Dear colleague,

Suppose that a weak probe crosses your sodium condensate as ultraslow light while a signal beam shifts its phase. How do the phase and the loss of the probe respond, in sign and size, when you change the signal detuning, the beam powers or the cloud? I answer first by reasoning and then by calculation.

My model is a uniform slab of length L, made of independent atoms at rest, with long-lived states 1 and 2 and excited states 3 and 4. The atoms start in state 1. The probe drives 1–3 with Rabi frequency Ωp and detuning δ. A resonant coupling beam drives 2–3 with Ωc, and the signal drives 2–4 with Ωs and detuning Δ, completing the N scheme. Each beam acts on one transition and enters the Hamiltonian as −ħΩ/2, with Ω² proportional to its power. A detuning is the angular frequency of the light minus that of the line. The populations of 3 and 4 decay at rates Γ₃ and Γ₄. The 1–2 coherence decays at a rate γ, which I set to zero until the last change. Fields vary as exp(ikz − iωt), so a positive phase means a raised refractive index.

I work in the steady state and to first order in Ωp. Without the probe, states 2, 3 and 4 are empty, so the coupling and signal beams cross the slab unchanged; I take Ωc and Ωs real. In the rotating-wave approximation, with c₁ = 1, the amplitudes obey

(δ + iΓ₃/2)c₃ + Ωc c₂/2 = −Ωp/2,
(δ + iγ)c₂ + Ωc c₃/2 + Ωs c₄/2 = 0,
(δ + Δ + iΓ₄/2)c₄ + Ωs c₂/2 = 0.   (1)

A slowly varying probe envelope follows ∂Ωp/∂z = iκc₃, with κ proportional to the density. Define the optical depth d by the resonant intensity transmission exp(−d) with the other beams off. In that case c₃ = iΩp/Γ₃, which fixes κL = dΓ₃/2. Relative to vacuum, the slab therefore multiplies the probe field by exp(iφ − A), where

φ + iA = (dΓ₃/2) c₃/Ωp.   (2)

Here φ is the phase, A is the field-amplitude loss, and the intensity transmission is the square of exp(−A).

Now the reasoning. With the signal off and δ = 0, equations (1) give c₃ = 0 and c₂ = −Ωp/Ωc: this is electromagnetically induced transparency. To first order in δ, c₃ = 2δΩp/Ωc², so φ = τδ. The slope is the group delay,

τ = dΓ₃/Ωc².   (3)

Turn the signal on and hold the probe at δ = 0. Eliminating c₄ puts −S in the place of δ in the second of equations (1), with S = Ωs²/(4Δ + 2iΓ₄). For |Δ| ≫ Γ₄, the real part of S is the light shift Ωs²/(4Δ) of state 2, and minus its imaginary part is a damping rate Ωs²Γ₄/(8Δ²). A signal above the 2–4 line raises state 2, and the transparency resonance with it. The probe then lies below that resonance and acquires a negative phase. Multiplying the shift and the damping rate by the delay gives the estimates

φ₀ = −dΓ₃Ωs²/(4ΔΩc²),
A₀ = dΓ₃Γ₄Ωs²/(8Δ²Ωc²),
|φ₀|/A₀ = 2|Δ|/Γ₄.   (4)

The phase is proportional to the signal power, which makes it a cross-Kerr phase, and its coefficient grows in proportion to the delay. From (4) I predict the following.

i. Reverse Δ. State 2 moves down instead of up, so the phase changes sign. The damping is even in Δ, so the loss stays.

ii. Double Δ. The shift halves and the damping falls to a quarter; phase and loss follow them.

iii. Double the signal power. Shift and damping both double, and so do phase and loss.

iv. Halve the coupling power. Shift and damping stay, but the delay doubles, so phase and loss double.

v. Double both powers. Twice the shift and twice the damping act for half the delay, and nothing changes in phase or loss.

vi. Double both d and Δ. The longer delay restores the phase of change ii, and the loss ends at half its starting value.

vii. Raise the signal power eightfold. Phase and loss grow eightfold.

For the calculation I solve (1) without expanding in the shift. With D = δ + iγ − Ωs²/[4(δ + Δ) + 2iΓ₄], equation (2) becomes

φ + iA = dΓ₃D/(Ωc² − 4δD − 2iΓ₃D).   (5)

Set δ = γ = 0, and write r = Ωs²/Ωc² and W = Γ₄ + rΓ₃. The right side reduces to −drΓ₃/(4Δ + 2iW), a Lorentzian of full width W, so

φ = −drΓ₃Δ/(4Δ² + W²),
A = drΓ₃W/[2(4Δ² + W²)],
|φ|/A = 2|Δ|/W.   (6)

The estimates (4) thus hold under two conditions: 4Δ² ≫ W² for the phase, and in addition rΓ₃ ≪ Γ₄ for the loss and the ratio. The length enters through d alone, so compressing the slab at fixed column density changes neither φ nor A.

For numbers I assume Γ₃/2π = 10 MHz, Γ₄/2π = 10 MHz, d = 200, L = 100 μm, Ωc/2π = 10 MHz, Ωs/2π = 2 MHz and Δ/2π = +50 MHz. The results belong to this model and are not data on sodium. The delay without the signal is 3.18 μs, corresponding to a group velocity of 31.4 m/s, and the light shift divided by 2π is 20 kHz. The estimates (4) give φ₀ = −0.400 rad and A₀ = 0.0400, with a ratio of size 10. Equations (6) give φ = −0.396 rad and A = 0.0412, with a ratio of size 9.62. Each change multiplies these starting values by the following factors, predicted from (4) and calculated from (6).

Change | phase, predicted | phase, calculated | loss, predicted | loss, calculated
i | −1 | -1.000 | 1 | 1.000
ii | 1/2 | 0.504 | 1/4 | 0.252
iii | 2 | 1.998 | 2 | 2.075
iv | 2 | 1.998 | 2 | 2.075
v | 1 | 1.000 | 1 | 1.000
vi | 1 | 1.008 | 1/2 | 0.504
vii | 8 | 7.948 | 8 | 10.088

The largest departure of a phase factor from its prediction is 0.81 percent. Changes iii and iv coincide, and change v does nothing, because the powers enter (6) through r alone.

The loss exceeds the prediction in the changes that raise r, because the light shift moves the probe away from the centre of the transparency window. With the signal off, (5) gives A = 2Γ₃²δ²d/Ωc⁴ to second order in δ. Inserting δ = −Ωs²/(4Δ) yields dr²Γ₃²/(8Δ²), which is what the term rΓ₃ in W adds to (6) at large detuning. In change vii you would reach a phase of −3.15 rad with a transmission of 43.6 percent, where (4) promises 52.7 percent.

As the last change, let the 1–2 coherence decay at an assumed γ/2π = 1 kHz. In the reasoning above, −S becomes iγ − S, so the phase should stay and the loss should gain γτ = 0.0200. Equation (5) gives φ = −0.396 rad and A = 0.0611, a gain in loss of 0.0200. Changes iii and iv should now differ, since halving the coupling power doubles γτ while doubling the signal power leaves it alone. Equation (5) bears this out, with A = 0.105 for iii and A = 0.125 for iv.

This added loss does not fall with detuning, so the estimated ratio |φ₀|/(A₀ + γτ) now has a maximum. It lies where the two losses are equal, at |Δ| = Ωs√(Γ₄/(8γ)), and its height is Ωs/√(8γΓ₄), independent of d and Ωc. The estimate puts this maximum at |Δ|/2π = 70.7 MHz, where the estimated ratio of phase to loss is 7.07 and equation (5) gives 6.91.

The balance of the two losses shows in the ratio |φ|/A, plotted against the signal detuning with d, Ωc, Γ₃ and Γ₄ at their starting values. For γ = 0 the ratio grows in proportion to Δ, but with γ/2π = 1 kHz it turns over near the estimated optimum, marked at 70.7 MHz for Ωs/2π = 2 MHz. Doubling Ωs doubles both the position and the height of the estimated maximum, and equation (5) then falls further below the estimate because r is larger.

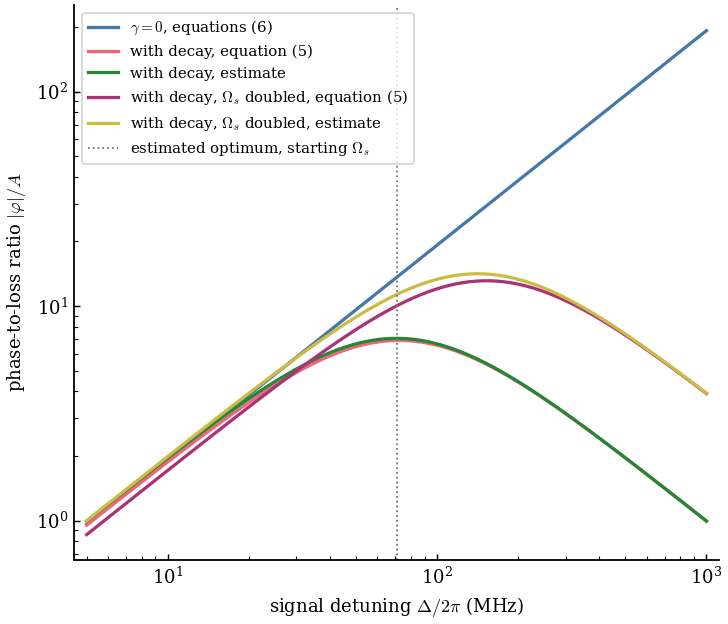

